# Choosing a gate insulator for a 1.5 nm decay length

Consider a double-gate transistor in subthreshold, its channel a 0.65 nm slab with rough MoS₂-like permittivities and no mobile charge. The drain's influence dies away along the channel as $e^{-x/\lambda}$. The design target is $\lambda\le1.5$ nm.

## Thickness sets a floor

In each insulator the potential obeys Laplace's equation. Exponential decay along $x$ therefore requires a sinusoidal profile across the film: $\sin(u/\lambda)$, with $u$ the distance from the gate. In the slowest mode this profile is still rising when it reaches the channel, so the film holds less than a quarter wave:

$$\frac{t_i}{\lambda}<\frac{\pi}{2}\quad\Rightarrow\quad\lambda>\frac{2t_i}{\pi}.$$

This is the grey dotted line in (b). At fixed thickness $t_i$, a higher permittivity $\varepsilon_i$ ties the channel more strongly to the gates and brings $\lambda$ down towards that floor, never through it.

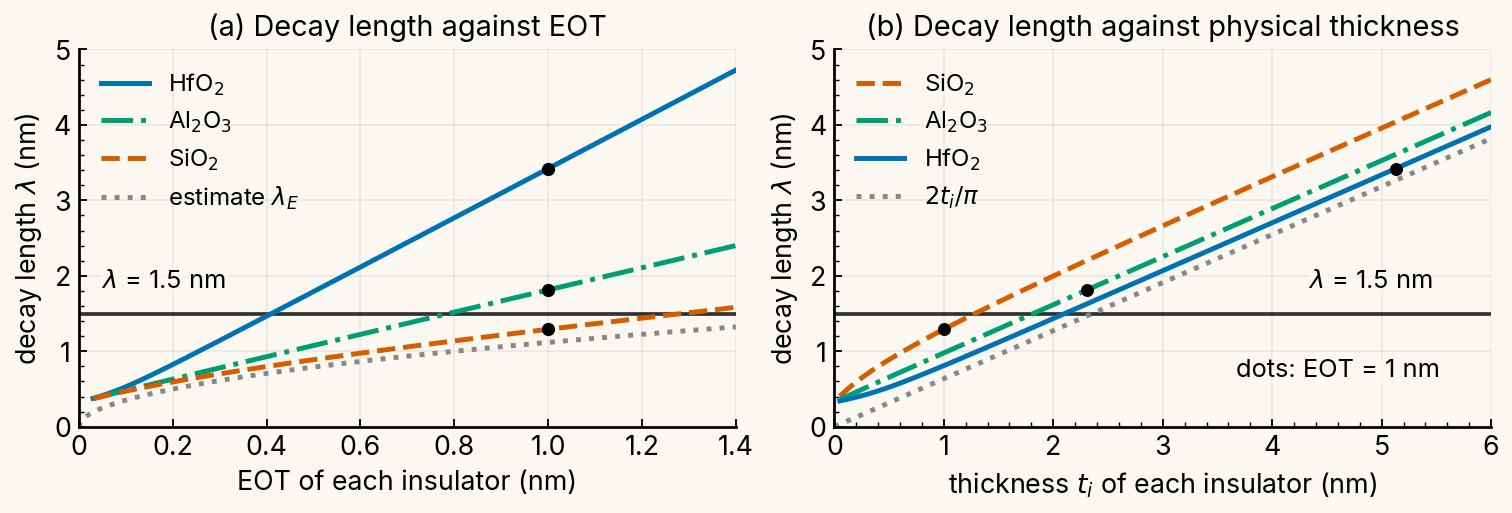

## Equal EOT hides the thickness

Equivalent oxide thickness, $\mathrm{EOT}=3.9\,t_i/\varepsilon_i$, fixes the gate capacitance. The estimate $\lambda_E\propto\sqrt{\mathrm{EOT}}$ in (a) counts only vertical field in the insulator, so it gives one curve for all three materials. But at equal EOT, $t_i$ grows with $\varepsilon_i$, and a thicker film carries more lateral field. For HfO₂ ($\varepsilon_i=20$) the floor rises with slope $2\times20/(3.9\pi)\approx3.3$ in (a), which is the slope of the long straight part of the blue curve.

## Picking the film

Follow the horizontal line in (b) to its three coloured crossings. Each marks the thickest film that meets the target, and the last belongs to HfO₂. Multiply the thickness you read there by $3.9/20$, and you land on the blue crossing in (a), the smallest EOT of the three. For the thickest film and the highest gate capacitance at this $\lambda$, choose HfO₂ at that thickness. Leakage also depends on barrier height and tunnelling mass.

A still higher permittivity would allow little extra thickness, because the floor caps every film at $\pi\times1.5/2\approx2.36$ nm. It would still raise the gate capacitance: with $t_i$ almost fixed, EOT falls nearly as $1/\varepsilon_i$.